\section*{Sigmoidal growth of a monolayer aided by chains already adsorbed}

A surface is dosed with a vapour whose molecules graft as chains, and the chains already present speed up the grafting of further ones. The coverage $x$ is the fraction of grafting sites that are filled, so $x=0$ is the bare surface and $x=1$ the full monolayer. The rate law derived below is
\begin{equation}
\frac{dx}{dt}=k\,(1-x)(1+Kx),\qquad x(0)=0,
\label{eq:law}
\end{equation}
with a rate constant $k>0$ (unit: inverse time) and a dimensionless promotion constant $K\ge 0$. Its solution is
\begin{equation}
x(t)=\frac{1-e^{-(1+K)kt}}{1+K\,e^{-(1+K)kt}} .
\label{eq:sol}
\end{equation}
The curve has an inflection at some $t>0$ if and only if $K>1$. The inflection then lies at the coverage $\tfrac12(1-1/K)$. The value $K=1$ is the onset of sigmoidal growth, and there the solution reduces to $x=\tanh(kt)$.

\section*{Premises}

\begin{enumerate}
\item The surface has $N_s$ equivalent grafting sites per unit area. Each site holds at most one chain, and a grafted chain stays: there is no desorption.
\item Every site has $z$ neighbouring sites. An empty site with $n$ filled neighbours is filled at the rate $k(1+gn)$, where $g\ge 0$ measures the help given by one neighbouring chain.
\item The filled sites are randomly mixed at every moment: a neighbour of an empty site is filled with probability $x$.
\item The vapour is an ideal gas, held at constant pressure $p$ and temperature $T$ above the surface. This makes $k$ constant in time.
\end{enumerate}

\section*{From the sites to the rate law}

By premise 3, an empty site has on average $\langle n\rangle=zx$ filled neighbours. The rate in premise 2 is linear in $n$, so its average needs nothing beyond this mean:
\begin{equation}
\langle k(1+gn)\rangle=k(1+g\langle n\rangle)=k(1+zg\,x).
\end{equation}
We define
\begin{equation}
K=zg .
\end{equation}
The fraction of sites still empty is $1-x$. Each of them is filled at the average rate $k(1+Kx)$, and no chain leaves. The product of the two factors is the growth rate of $x$, which is equation \eqref{eq:law}.

The constant $k$ follows from the gas. By the Hertz--Knudsen formula, molecules of mass $m$ strike a unit area at the rate
\begin{equation}
J=\frac{p}{\sqrt{2\pi m k_B T}} .
\label{eq:flux}
\end{equation}
Let $s_0$ be the probability that a molecule striking the bare surface is grafted. The bare surface then gains $s_0J$ chains per unit area and time, spread over $N_s$ sites per unit area. Hence
\begin{equation}
k=\frac{s_0J}{N_s}.
\label{eq:k}
\end{equation}

\section*{The coverage stays between 0 and 1}

The next section divides by $1-x$, so we first show that this factor does not vanish. The right side of \eqref{eq:law} is a polynomial in $x$. Solutions of such an equation are unique, which means that two different solutions cannot meet. The constant function $x=1$ is one solution. The solution that starts at $x=0$ therefore cannot reach $x=1$ at any finite time. For $0\le x<1$ both factors in \eqref{eq:law} are positive, so $x$ increases. Together these facts give
\begin{equation}
0\le x(t)<1,\qquad \frac{dx}{dt}>0\qquad\text{for all } t\ge 0 .
\label{eq:bounds}
\end{equation}

\section*{Integration}

\textbf{Step 1: separate the variables.} Division of \eqref{eq:law} by the positive product $(1-x)(1+Kx)$ and integration from time $0$ to $t$ give
\begin{equation}
\int_0^{x}\frac{dy}{(1-y)(1+Ky)}=kt .
\label{eq:sep}
\end{equation}

\textbf{Step 2: split the fraction.} The integrand can be written as
\begin{equation}
\frac{1}{(1-y)(1+Ky)}=\frac{1}{1+K}\left[\frac{1}{1-y}+\frac{K}{1+Ky}\right].
\end{equation}
To check this, bring the bracket to a common denominator. Its numerator is $(1+Ky)+K(1-y)=1+K$, which cancels the prefactor.

\textbf{Step 3: integrate.} The first term integrates to $-\ln(1-x)$ and the second to $\ln(1+Kx)$. Both vanish at the lower limit, so
\begin{equation}
\ln\frac{1+Kx}{1-x}=(1+K)kt .
\label{eq:log}
\end{equation}
Solved for the time, this gives the dose time needed for a chosen coverage:
\begin{equation}
t(x)=\frac{1}{(1+K)k}\,\ln\frac{1+Kx}{1-x}.
\label{eq:time}
\end{equation}

\textbf{Step 4: solve for the coverage.} Write $E=e^{-(1+K)kt}$. The exponential of \eqref{eq:log} is $(1+Kx)/(1-x)=1/E$, and cross-multiplication gives
\begin{equation}
E+KEx=1-x\quad\Longrightarrow\quad x\,(1+KE)=1-E .
\end{equation}
Division by $1+KE$ yields \eqref{eq:sol}.

Two limits follow directly. At $t=0$ we have $E=1$ and $x=0$, as required. For long times, the uncovered fraction is
\begin{equation}
1-x=\frac{(1+K)E}{1+KE}\;\longrightarrow\;(1+K)\,e^{-(1+K)kt},
\end{equation}
where the arrow means that the ratio of the two sides tends to 1. The last empty sites thus fill at the rate $(1+K)k$. This agrees with premise 2, because a site whose $z$ neighbours are all filled has the rate $k(1+gz)=k(1+K)$.

\section*{Where the curve bends}

An inflection is a point at which $d^2x/dt^2$ changes sign. We differentiate \eqref{eq:law} with the chain rule:
\begin{equation}
\frac{d^2x}{dt^2}=k\left[-(1+Kx)+K(1-x)\right]\frac{dx}{dt}
=k\left[(K-1)-2Kx\right]\frac{dx}{dt}.
\label{eq:second}
\end{equation}
By \eqref{eq:bounds} the factor $dx/dt$ is positive, so the square bracket alone sets the sign. There are three cases.
\begin{itemize}
\item $0\le K<1$: the bracket is negative for every $x\ge 0$. Growth slows down from the first moment.
\item $K=1$: the bracket equals $-2x$. It is zero at $t=0$ and negative for every $t>0$. The curve starts without curvature and then bends downward.
\item $K>1$: the bracket is positive at first and becomes negative when $x$ passes
\begin{equation}
x^*=\frac{K-1}{2K}.
\label{eq:xstar}
\end{equation}
\end{itemize}
In the third case $x^*$ lies between $0$ and $1/2$, since $x^*=\tfrac12(1-1/K)$. The coverage rises steadily from $0$ towards $1$, so it passes $x^*$ once. This proves that an inflection at $t>0$ exists if and only if $K>1$, and that it is then unique.

The time of the inflection follows from \eqref{eq:time}. At $x=x^*$ we have $1+Kx^*=(K+1)/2$ and $1-x^*=\tfrac12(1+1/K)$. Their ratio is $K$, so
\begin{equation}
t^*=\frac{\ln K}{(1+K)k}.
\label{eq:tstar}
\end{equation}
The growth rate at this point is the product of the same two factors with $k$:
\begin{equation}
\left.\frac{dx}{dt}\right|_{t^*}=k\,\frac{(1+K)^2}{4K}
=k\left[1+\frac{(K-1)^2}{4K}\right].
\label{eq:max}
\end{equation}
For $K>1$ it is the largest rate of the whole run, because the rate increases before $t^*$ and decreases after it.

The coverage $x$ is plotted against the dimensionless time $kt$ for $K=0$, $1$, $3$ and $9$, with the inflections marked. All four curves start with the same slope. For $K=3$ and $K=9$ they steepen up to the marked point and then level off, whereas for $K=0$ and $K=1$ they only flatten.

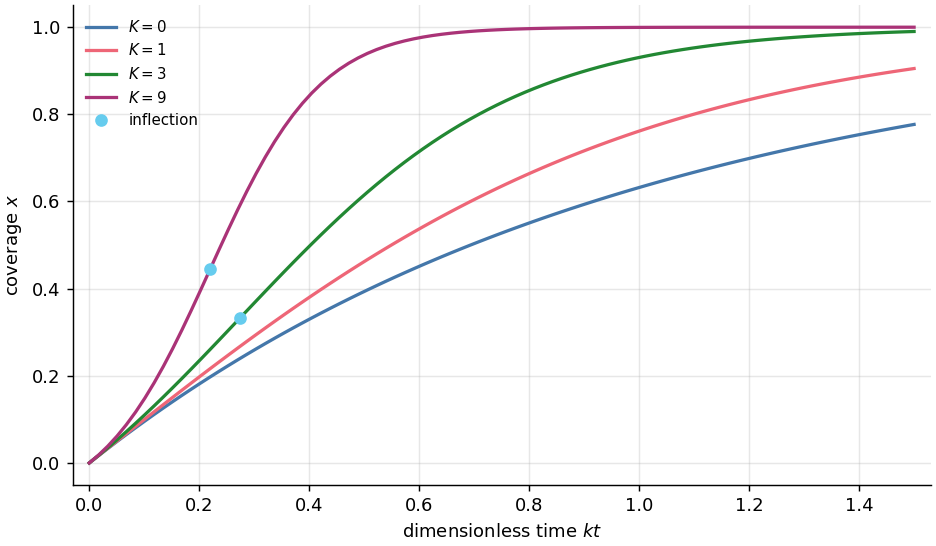

\section*{Why the threshold is $K=1$}

The balance can be read from the first small amount of coverage $\delta x$ on the bare surface. It removes the fraction $\delta x$ of the empty sites. It also raises the uptake of each remaining site by the fraction $K\,\delta x$. To first order the total rate changes by the factor $1+(K-1)\,\delta x$. At $K=1$ the loss of sites and the help from the chains cancel. In terms of the sites, $K=zg=1$ means that one filled neighbour adds the fraction $1/z$ to the rate, and that a fully surrounded site fills twice as fast as a site without filled neighbours.

The same balance appears in the early part of the curve. Equation \eqref{eq:law} gives the initial slope $k$, and \eqref{eq:second} gives the initial second derivative $(K-1)k^2$. One more differentiation of \eqref{eq:second} gives
\begin{equation}
\frac{d^3x}{dt^3}=k\left[(K-1)-2Kx\right]\frac{d^2x}{dt^2}-2Kk\left(\frac{dx}{dt}\right)^2 ,
\end{equation}
which at $t=0$ equals $k^3(K^2-4K+1)$. The Taylor series is therefore
\begin{equation}
x=kt+\frac{K-1}{2}(kt)^2+\frac{K^2-4K+1}{6}(kt)^3+\dots
\label{eq:taylor}
\end{equation}
The quadratic term changes sign at $K=1$. Early growth lies above the straight line $kt$ for $K>1$ and below it for $K<1$. At $K=1$ the first deviation is the cubic term $-(kt)^3/3$.

\section*{One curve for every $K>0$}

For $K>0$ the solution can be written around the point $(t^*,x^*)$, where $t^*$ and $x^*$ are now defined by \eqref{eq:tstar} and \eqref{eq:xstar} for any positive $K$. Set $u=(1+K)k(t-t^*)/2$. Since $(1+K)kt^*=\ln K$, we have $KE=e^{-2u}$, and hence
\begin{equation}
\tanh u=\frac{1-e^{-2u}}{1+e^{-2u}}=\frac{1-KE}{1+KE}.
\end{equation}
We now form the combination
\begin{equation}
\frac{K-1}{2K}+\frac{K+1}{2K}\,\frac{1-KE}{1+KE}
=\frac{(K-1)(1+KE)+(K+1)(1-KE)}{2K(1+KE)}
=\frac{1-E}{1+KE} .
\end{equation}
By \eqref{eq:sol} the right side is $x$. The result is
\begin{equation}
x(t)=x^*+\frac{K+1}{2K}\,\tanh\!\left[\frac{(1+K)k}{2}\,(t-t^*)\right].
\label{eq:tanh}
\end{equation}
Every growth curve with $K>0$ is thus a piece of a shifted and scaled hyperbolic tangent, cut off at $t=0$. The centre of the tangent is its inflection. For $K<1$ we have $t^*<0$, so the centre lies before the start of the dose and is cut away. For $K>1$ it lies inside the run. At $K=1$ it sits at the start, with $t^*=0$ and $x^*=0$, and \eqref{eq:tanh} becomes
\begin{equation}
x(t)=\tanh(kt),\qquad \frac{dx}{dt}=k(1-x^2)\qquad (K=1).
\label{eq:one}
\end{equation}

The inflection moves into the run continuously. With $K=1+\delta$ and small $\delta>0$, equations \eqref{eq:xstar} and \eqref{eq:tstar} give $x^*\to\delta/2$ and $kt^*\to\delta/2$ to first order. By \eqref{eq:max}, the largest rate exceeds the initial one by the fraction $\delta^2/4$ to leading order. The position of the inflection is therefore linear in the distance from the threshold, while the gain in rate is quadratic.

\section*{Reading $K$ from a growth curve}

Division of \eqref{eq:law} by $1-x$ gives the uptake per empty site:
\begin{equation}
\frac{1}{1-x}\frac{dx}{dt}=k+kK\,x .
\end{equation}
Plotted against $x$, this is a straight line with intercept $k$ and slope $kK$. The slope divided by the intercept is $K$, and the growth is sigmoidal if the slope exceeds the intercept.

\section*{Numerical illustration: aminosilane vapour on silicon dioxide}

We treat a model silicon dioxide surface with $K=1$. The vapour has the molecular mass of 3-aminopropyltriethoxysilane, 221.37 amu, and is held at 1 Pa and 400 K. Two parameters of the model are assumed: a site density $N_s$ of 2 × 10¹⁴ per square centimetre and a grafting probability $s_0$ of 10⁻⁶ on the bare surface. The times below are those of the model.

Equation \eqref{eq:flux} gives a flux of 8.85 × 10¹⁷ molecules per square centimetre and second. Equation \eqref{eq:k} then gives $k$ as 0.00443 s$^{-1}$, or $1/k$ as 226 s. After a dose of this length, \eqref{eq:one} predicts the coverage $\tanh 1$, which is 0.762.

The table lists the dose times from \eqref{eq:time}. The columns $K=0$ and $K=3$ use the same $k$ and show the two sides of the threshold.

\begin{center}
\begin{tabular}{cccc}
\hline
coverage $x$ & $t$ in s, $K=0$ & $t$ in s, $K=1$ & $t$ in s, $K=3$\\
\hline
0.1 & 23.8 & 22.7 & 20.8\\
0.5 & 157 & 124 & 90.9\\
0.9 & 520 & 333 & 204\\
\hline
\end{tabular}
\end{center}

The first row shows the onset. When the coverage reaches 0.1, it lies below the straight line $kt$ by 5.09 \% for $K=0$ and by 0.33 \% for $K=1$. For $K=3$ it lies above the line by 8.78 \%. The inflection for $K=3$ follows at 62.0 s, at the coverage $1/3$.

For the surface with $K=1$, a coverage of 0.9 takes 333 s. Without help from adsorbed chains it would take 1.56 times as long.